# Excited-state gradients from the folded matrix of CC2 and ADC(2)

In the approximate coupled-cluster model CC2 and in the strict second-order algebraic diagrammatic construction ADC(2), an excitation energy $\omega$ is an eigenvalue of a matrix over the single (block 1) and double (block 2) excitations of a closed-shell Hartree–Fock determinant:

$$
A=\begin{pmatrix}A_{11}&A_{12}\\A_{21}&D\end{pmatrix},\qquad AR=\omega R,\qquad LA=\omega L .
$$

The right eigenvector $R$ is a column with parts $R_1,R_2$, and the left eigenvector $L$ is a row with parts $L_1,L_2$. The orbitals are real and the excitation basis is orthonormal or biorthonormal, so no overlap matrix appears. In CC2, $A$ is the Jacobian of the amplitude equations and is not assumed symmetric. In ADC(2) it is symmetric. In both methods canonical orbitals make $D$ diagonal, with elements

$$
D_{ij}^{ab}=\varepsilon_a+\varepsilon_b-\varepsilon_i-\varepsilon_j , \tag{1}
$$

where $\varepsilon_i,\varepsilon_j$ are occupied and $\varepsilon_a,\varepsilon_b$ virtual orbital energies. We use three premises:

1. $A$ is a differentiable function of a nuclear coordinate $x$.
2. $\omega$ is a real, simple root of the characteristic polynomial of $A$.
3. $\omega$ is not an eigenvalue of $D$.

By the perturbation theorem for simple eigenvalues, $\omega$, $L$ and $R$ can then be chosen differentiable in $x$, and $LR\neq0$. A superscript $x$ on $A$ or one of its blocks denotes the full derivative, including the change of orbitals and ground-state amplitudes. A scalar added to a matrix multiplies the identity.

## Problem 1. Fold in the doubles

Eliminate $R_2$ and $L_2$ to obtain an eigenvalue problem in the singles space.

*Predict first: will the left and right problems lead to the same folded matrix?*

**Solution.** The two block rows of $AR=\omega R$ are

$$
A_{11}R_1+A_{12}R_2=\omega R_1,\qquad A_{21}R_1+(D-\omega)R_2=0 .
$$

By premise 3 the inverse $G=(D-\omega)^{-1}$ exists. Solving the second row, and likewise the second block column of $LA=\omega L$, gives

$$
R_2=-GA_{21}R_1,\qquad L_2=-L_1A_{12}G . \tag{2}
$$

Substitution into the first row and the first column produces one matrix for both problems:

$$
A_{\rm eff}(\omega)=A_{11}-A_{12}(D-\omega)^{-1}A_{21}, \tag{3}
$$

$$
A_{\rm eff}(\omega)R_1=\omega R_1,\qquad L_1A_{\rm eff}(\omega)=\omega L_1 .
$$

Neither $R_1$ nor $L_1$ vanishes, since (2) would then make the whole eigenvector zero. Because $D$ is diagonal, each doubles component in (2) follows from the singles by a matrix product and one division. The folded problem is nonlinear: its matrix depends on its own eigenvalue.

## Problem 2. Differentiate the folded equation

Find $d\omega/dx$ in a form free of eigenvector derivatives.

*Predict first: by how many routes does a displacement change $A_{\rm eff}$?*

**Solution.** There are two routes. The blocks change with $x$, and the argument $\omega$ changes as well. Write $A_{\rm eff}^x$ for the derivative at fixed $\omega$, and $\partial_\omega A_{\rm eff}$ for the derivative at fixed $x$. Differentiating $(A_{\rm eff}-\omega)R_1=0$ along the solution gives

$$
\left[A_{\rm eff}^x+\frac{d\omega}{dx}\left(\partial_\omega A_{\rm eff}-1\right)\right]R_1+(A_{\rm eff}-\omega)\frac{dR_1}{dx}=0 .
$$

*Pause: which operation removes the last term?*

Multiplication by $L_1$ from the left removes it, because $L_1(A_{\rm eff}-\omega)=0$. Collecting the terms in $d\omega/dx$ leaves

$$
\boxed{\frac{d\omega}{dx}=\frac{L_1A_{\rm eff}^xR_1}{N},\qquad N=L_1R_1-L_1\,(\partial_\omega A_{\rm eff})\,R_1 ,} \tag{4}
$$

provided $N\neq0$. Rescaling $L_1$ or $R_1$ multiplies numerator and denominator by the same factor, so (4) holds for any normalisation.

## Problem 3. Identify the denominator

Express $N$ through the full eigenvectors and show that it does not vanish.

*Predict first: what sign does $\partial_\omega A_{\rm eff}$ carry in front of $G^2$?*

**Solution.** Differentiating $(D-\omega)G=1$ with respect to $\omega$ gives $-G+(D-\omega)\,\partial_\omega G=0$, so $\partial_\omega G=G^2$. Hence

$$
\partial_\omega A_{\rm eff}=-A_{12}G^2A_{21}.
$$

Give one factor $G$ to each side and use (2):

$$
N=L_1R_1+(L_1A_{12}G)(GA_{21}R_1)=L_1R_1+L_2R_2=LR . \tag{5}
$$

The denominator is the full singles-plus-doubles norm, meaning the product of the left and right eigenvectors. It is nonzero by premise 2, so (4) holds under the three premises alone.

## Problem 4. Unfold the numerator

Write $L_1A_{\rm eff}^xR_1$ in terms of the four block derivatives.

*Predict first: if all eigenvalues are shifted together, $A(x)=A(0)+x$, what must the numerator be?*

**Solution.** At fixed $\omega$, differentiating $(D-\omega)G=1$ gives $G^x=-GD^xG$, whether or not $D^x$ is diagonal. The product rule applied to (3) yields

$$
A_{\rm eff}^x=A_{11}^x-A_{12}^xGA_{21}-A_{12}GA_{21}^x+A_{12}GD^xGA_{21}.
$$

Between $L_1$ and $R_1$, each factor $-GA_{21}R_1$ becomes $R_2$ and each factor $-L_1A_{12}G$ becomes $L_2$:

$$
L_1A_{\rm eff}^xR_1=L_1A_{11}^xR_1+L_1A_{12}^xR_2+L_2A_{21}^xR_1+L_2D^xR_2=LA^xR . \tag{6}
$$

With (5), the folded gradient is therefore $LA^xR/(LR)$, the Hellmann–Feynman formula for the unfolded matrix.

For the common shift, $A_{11}^x$ and $D^x$ are identity matrices and the coupling derivatives vanish. The numerator is $L_1R_1+L_2R_2=N$, and $d\omega/dx=1$ as required. Dividing by $L_1R_1$ in place of $N$ would give $1+L_2R_2/(L_1R_1)$.

## Problem 5. Check a case with a closed solution

Take one single and one double excitation,

$$
A=\begin{pmatrix}s&u\\v&d\end{pmatrix},\qquad uv>0 .
$$

Differentiate the lower eigenvalue directly and compare with (4). A prime denotes $d/dx$.

*Predict first: may $R^T$ replace $L$ when $u\neq v$?*

**Solution.** The lower eigenvalue is $\omega=(s+d-q)/2$, with $q=\sqrt{(d-s)^2+4uv}$. Define $\delta=d-\omega$, which is positive. Then

$$
\delta=\frac{q+d-s}{2},\qquad \frac{uv}{\delta}=\frac{q-d+s}{2},\qquad q=\delta+\frac{uv}{\delta}.
$$

Direct differentiation gives

$$
\omega'=\frac{s'+d'}{2}-\frac{(d-s)(d'-s')+2(uv)'}{2q}
=\frac{s'-(uv)'/\delta+uv\,d'/\delta^2}{1+uv/\delta^2}.
$$

The folded matrix is the number $A_{\rm eff}=s-uv/(d-\omega)$, and we may take $L_1=R_1=1$. Its derivative at fixed $\omega$ is the numerator just found, and $1-\partial_\omega A_{\rm eff}$ is the denominator. This reproduces (4).

The doubles parts are $R_2=-v/\delta$ and $L_2=-u/\delta$. Let $s'=1$ and keep the other elements constant. The gradient is $1/(1+uv/\delta^2)$, whereas $R^TA^xR/(R^TR)=1/(1+v^2/\delta^2)$. The two differ when $u\neq v$. For a nonsymmetric matrix such as the CC2 Jacobian, $R^T$ therefore cannot in general stand in for $L$.

Replacing $L$ by $R^T$ is compared with the exact gradient in the plot, as a function of $(d-s)/\sqrt{uv}$ with $s'=1$ and $u$, $v$, $d$ independent of $x$: the replacement gives too small a value for $v=2u$ and too large a value for $v=u/2$. The exact gradient $1/N$ is the same curve in both cases. It approaches the numerator, 1, only when the double excitation lies far above the single, equals $1/2$ at $d=s$, and falls towards zero as the lower state becomes a double excitation.

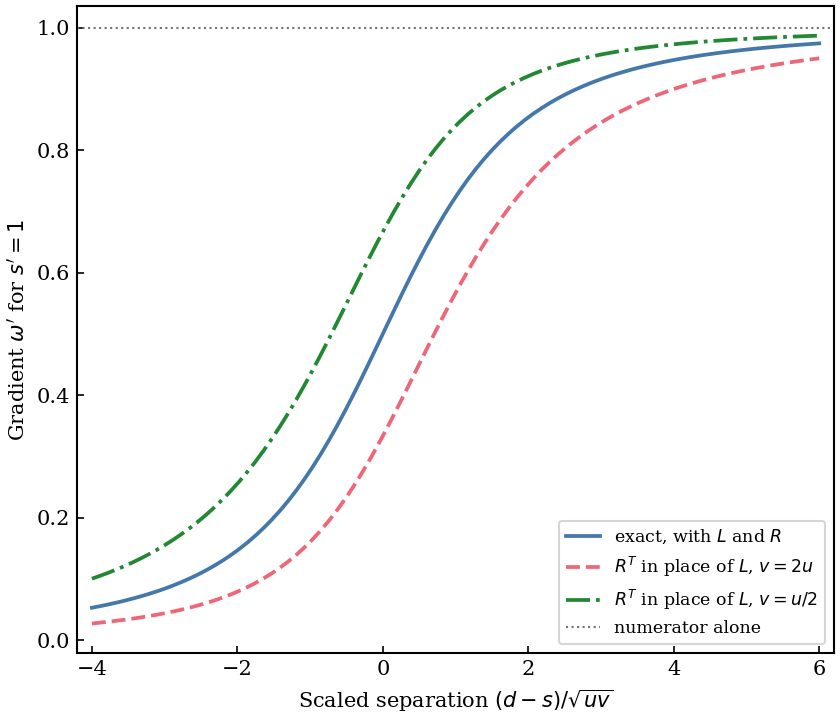

## Problem 6. Specialise to ADC(2)

Show that one eigenvector suffices when $A$ is symmetric.

*Predict first: does omitting the doubles norm make the gradient too large or too small in magnitude?*

**Solution.** With $A_{21}=A_{12}^T$ and symmetric $A_{11}$ and $D$, the matrix (3) is symmetric. Transposing its right eigenvalue equation shows that we may choose $L_1=R_1^T$, and (2) then gives $L_2=R_2^T$. Normalise $R_1^TR_1=1$. Equations (4) to (6) become

$$
\frac{d\omega}{dx}=\frac{R_1^TA_{11}^xR_1+2R_1^TA_{12}^xR_2+R_2^TD^xR_2}{N},\qquad N=1+R_2^TR_2 . \tag{7}
$$

We call the three parts of the numerator the singles, coupling and doubles terms. The factor $1/N$ is the weight of the singles in the normalised full eigenvector. Since $N\ge1$, omitting the denominator preserves the sign of the gradient and multiplies its magnitude by $N$.

## Problem 7. Include the ground-state response

The excited-state energy is $E=E_0+\omega$, where $E_0$ is the CC2 ground-state energy for CC2 and the second-order Møller–Plesset energy for ADC(2). Let the column $p$ collect the independent orbital rotations and ground-state amplitudes. They are fixed by differentiable equations $f(p,x)=0$, whose Jacobian $J=\partial f/\partial p$ is assumed invertible. Find $dE/dx$ without calculating $dp/dx$.

*Predict first: is a separate linear system needed for each nuclear coordinate?*

**Solution.** Freeze $L$, $R$ and $N$ at the geometry of interest and define

$$
\Phi(p,x)=E_0(p,x)+\frac{L\,A(p,x)\,R}{N},\qquad \eta_k=\frac{\partial\Phi}{\partial p_k}.
$$

By (4) to (6), $dE/dx=\partial_x\Phi+\eta^T\,dp/dx$, where $\partial_x$ acts at fixed $p$ and includes the motion and reorthonormalisation of the basis functions. Differentiating $f=0$ gives $dp/dx=-J^{-1}\partial_xf$. Letting $J^{-1}$ act to the left, on $\eta^T$, leads to

$$
J^Tz=-\eta,\qquad \frac{dE}{dx}=\partial_x\Phi+z^T\partial_xf .
$$

The equation for $z$ contains no derivative with respect to $x$. One solution per state thus serves all nuclear coordinates.

## Problem 8. Two valence states of a model of N₂

Let $x$ be the increase of the N–N distance from the ground-state minimum, with $E_0=kx^2/2$ and an assumed force constant $k=$ 140 eV/Å². The model has occupied orbitals $2\sigma_u$, $3\sigma_g$, $1\pi_u$ and virtual orbitals $1\pi_g$, $3\sigma_u$. Keep four singlet configurations of $\Pi_g$ symmetry:

- singles $S_1$: $3\sigma_g\to1\pi_g$ and $S_2$: $1\pi_u\to3\sigma_u$;
- doubles $T_1$: $2\sigma_u1\pi_u\to1\pi_g1\pi_g$ and $T_2$: $2\sigma_u3\sigma_g\to1\pi_g3\sigma_u$, with one spin and angular coupling retained for each.

The matrix has the ADC(2) form and is taken to be linear in $x$. All values and slopes below are assumed parameters, with the response of Problem 7 counted as part of the slopes. The results belong to this model and are not values for the real molecule.

| Quantity | Value at $x=0$ (eV) | Slope (eV/Å) |
|---|---|---|
| $\varepsilon(2\sigma_u)$ | −21 | −3 |
| $\varepsilon(3\sigma_g)$ | −17 | 2 |
| $\varepsilon(1\pi_u)$ | −16 | 12 |
| $\varepsilon(1\pi_g)$ | 4 | −12 |
| $\varepsilon(3\sigma_u)$ | 15 | −30 |
| $A(S_1,S_1)$ | 11 | −14 |
| $A(S_2,S_2)$ | 22 | −40 |
| $A(S_1,S_2)$ | 2 | 1 |
| $A(S_1,T_1)$ | 6 | −2 |
| $A(S_1,T_2)$ | 4 | 1 |
| $A(S_2,T_1)$ | 3 | 1 |
| $A(S_2,T_2)$ | 6 | −2 |

Find the two lowest excitation energies and their gradients at $x=0$. Then find the change of bond length in the lower state, keeping $\omega(x)$ to first order in $x$.

*Predict first: a $\Pi_g$ level is doubly degenerate, so how can premise 2 be met?*

**Solution.** Stretching preserves the symmetry of the molecule. The two components of a $\Pi_g$ level are even and odd under reflection in a fixed plane containing the bond, and they remain uncoupled at every $x$. We work in the even block, a $4\times4$ matrix whose eigenvalues are distinct at $x=0$.

Equation (1) gives the diagonal elements of $D$ as 45 eV and 57 eV, with slopes -33 eV/Å and -41 eV/Å. The two lowest roots of $\det[A_{\rm eff}(\omega)-\omega]=0$ lie below both elements, so premise 3 holds.

*Pause: what is the sign of the doubles term in (7)?*

It is negative, being a sum of squared components of $R_2$ multiplied by negative slopes. For each root, take the normalised eigenvector $R_1$ of the $2\times2$ matrix $A_{\rm eff}(\omega)$, build $R_2$ from (2), and evaluate (7):

| Quantity | Lower state | Upper state |
|---|---|---|
| $\omega$ (eV) | 9.562 | 20.670 |
| $R_1$, component $S_1$ | 0.9963 | 0.0517 |
| $R_1$, component $S_2$ | -0.0860 | 0.9987 |
| $R_2$, component $T_1$ | -0.1614 | -0.1359 |
| $R_2$, component $T_2$ | -0.0731 | -0.1706 |
| Norm $N$ | 1.0314 | 1.0476 |
| Singles term (eV/Å) | -14.364 | -39.827 |
| Coupling term (eV/Å) | 0.500 | 0.421 |
| Doubles term (eV/Å) | -1.079 | -1.803 |
| Numerator (eV/Å) | -14.942 | -41.210 |
| $d\omega/dx$ (eV/Å) | -14.488 | -39.338 |

The lower state is mainly $3\sigma_g\to1\pi_g$ and the upper mainly $1\pi_u\to3\sigma_u$.

As a check, diagonalise the unfolded $4\times4$ matrix at displacements of ±0.0001 Å. The central differences are -14.488 eV/Å and -39.338 eV/Å, in agreement with (7). Differentiating an eigenvalue of $A_{\rm eff}$ with its argument $\omega$ frozen gives the numerator alone. That overstates the magnitude of the gradient by 3.1 % for the lower state and 4.8 % for the upper.

*Pause: does the bond lengthen or shorten on excitation?*

At $x=0$ the ground-state gradient vanishes, so $dE/dx=d\omega/dx$. This is negative for both states, and the force $-dE/dx$ stretches the bond. With $\omega$ kept to first order, $E=kx^2/2+\omega(0)+x\,\omega'(0)$. For the lower state of the model the minimum moves outwards by $-\omega'(0)/k=$ 0.103 Å.